## Appendix: Gas-ballast limit in a one-chamber model

### A.1 General statement

A gas-transfer pump draws pure water vapour at inlet pressure $p_w$ with volume rate $S$. It also admits ballast air at volume rate $B$ and total pressure $p_0$, of which $p_a<p_0$ is the partial pressure of water vapour. Both volume rates refer to one temperature $T_0$, so a flow $S$ at pressure $p$ carries $pS/(RT_0)$ moles per unit time. The gases are ideal, and the flows are steady. The pump is at temperature $T$, where water has saturation pressure $p_s$, taken as independent of the air pressure. Liquid forms as soon as the vapour's partial pressure would exceed $p_s$.

The gas leaves at exhaust pressure $p_e>p_s$. Without condensation, its mole fraction of vapour is

$$y=\frac{Bp_a+Sp_w}{Bp_0+Sp_w}.$$

The exhaust stays free of liquid if $y\,p_e\le p_s$. Multiplying by the positive denominator and collecting the terms in $p_w$ gives

$$S\,p_w\,(p_e-p_s)\le B\,(p_0p_s-p_ap_e),$$

and hence the largest permitted inlet pressure

$$p_w^{*}=\frac{B}{S}\,\frac{p_0p_s-p_ap_e}{p_e-p_s}.$$

A non-negative limit requires $p_ap_e\le p_0p_s$. Beyond that bound, the ballast's own moisture condenses even at $p_w=0$.

### A.2 One chamber, two gases

The smallest model is a single chamber that handles one batch of vapour and air per cycle, with $f$ cycles per unit time. It fills with vapour at pressure $p_w$ and temperature $T$, then closes at volume $V_c$. With $V_s=V_cT_0/T$, the inlet charge is $p_wV_s/(RT_0)$. Ballast of volume $V_b$, measured at $p_0$ and $T_0$, enters at fixed $V_c$. The batch therefore contains

$$n_v=\frac{p_wV_s+p_aV_b}{RT_0},\qquad n_a=\frac{(p_0-p_a)V_b}{RT_0}$$

moles of vapour and dry air. It is compressed at constant $T$ until its pressure reaches $p_e$, when the exhaust valve opens. The whole batch is then expelled at constant pressure.

Two volumes decide the outcome. The valve opens at $V_o$, and the vapour reaches saturation at $V_{\rm sat}$:

$$V_o=\frac{(n_v+n_a)RT}{p_e},\qquad V_{\rm sat}=\frac{n_vRT}{p_s}.$$

During compression the vapour pressure $n_vRT/V$ rises as $V$ falls. During expulsion, composition and total pressure are constant, so the vapour pressure is constant too. No liquid forms if the valve opens no later than saturation, $V_o\ge V_{\rm sat}$. Inserting the amounts cancels $R$, $T$ and $T_0$:

$$p_wV_s(p_e-p_s)\le V_b(p_0p_s-p_ap_e).$$

Since $S=fV_s$ and $B=fV_b$, multiplication by $f$ reproduces the general inequality. The model and the flow balance thus have the same limit, at which $V_o=V_{\rm sat}$.

### A.3 Numbers for a clogged oil-mist filter

The model pump has assumed volumes $V_s$ = 1000 cm³ and $V_b$ = 100 cm³ and an assumed cycle rate of 25 s⁻¹. These give $S$ = 0.0250 m³/s and $B$ = 0.00250 m³/s. The temperatures are $T$ = 350 K and $T_0$ = 293 K. The saturation pressure at $T$ is assumed to be 40000 Pa. The ballast has $p_0$ = 100000 Pa and $p_a$ = 1500 Pa.

Clogging raises $p_e$ from 110000 Pa to 150000 Pa, while $S$, $B$ and $T$ are held fixed. The chamber column below comes from solving $V_o=V_{\rm sat}$ numerically for $p_w$.

| Filter | $p_w^*$, flow formula (Pa) | $p_w^*$, chamber (Pa) | $V_o=V_{\rm sat}$ (cm³) |
|---|---:|---:|---:|
| Clean | 5480 | 5480 | 168 |
| Clogged | 3430 | 3430 | 107 |

The direction of the change follows from

$$\frac{\partial p_w^*}{\partial p_e}=-\frac{B}{S}\,\frac{p_s(p_0-p_a)}{(p_e-p_s)^2}<0.$$

A higher exhaust pressure delays the valve's opening, so less vapour can be carried without reaching saturation.

The largest permitted inlet pressure $p_w^*$ is plotted against the exhaust pressure $p_e$, with $B/S$ = 0.1, $p_s$ = 40000 Pa, $p_0$ = 100000 Pa and $p_a$ = 1500 Pa held fixed. The limit falls from 5480 Pa at the clean-filter line to 3430 Pa at the clogged-filter line, and the curve flattens as $p_e$ rises.

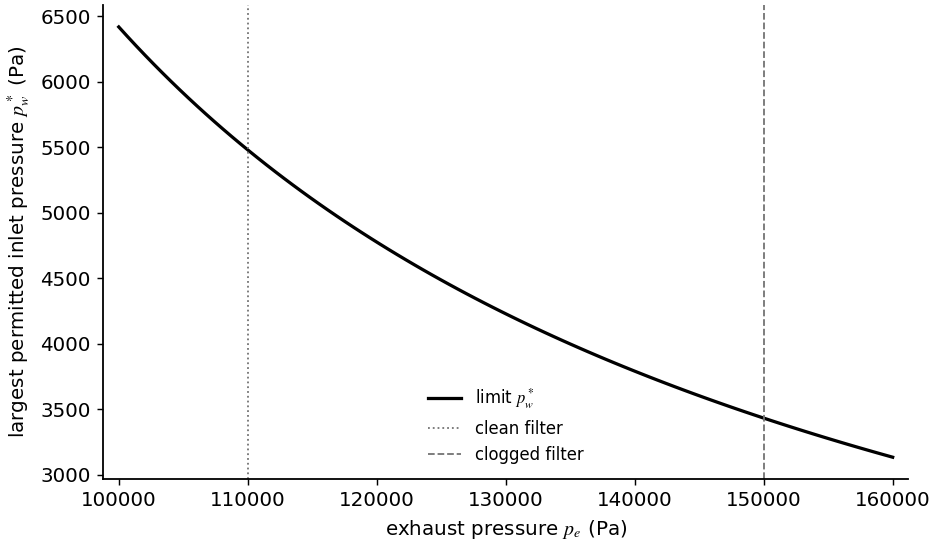

### A.4 Running above the limit

Suppose the inlet pressure stays at the clean-filter limit $p_{w,1}^*$ after the filter has clogged. Let the liquid be pure water in equilibrium with the gas, and let each cycle start without liquid. When the valve opens, the vapour is at $p_s$ and the air at $p_e-p_s$. The gas therefore retains $n_ap_s/(p_e-p_s)$ moles of vapour, which is the value of $n_v$ at the clogged-filter limit $p_{w,2}^*$. The excess becomes liquid:

$$n_l=\frac{V_s\,(p_{w,1}^*-p_{w,2}^*)}{RT_0}.$$

In this model, 8.40 × 10⁻⁴ mol condenses per cycle, or 37.4 % of the vapour drawn from the inlet. Lowering the inlet pressure to $p_{w,2}^*$ removes this condensation.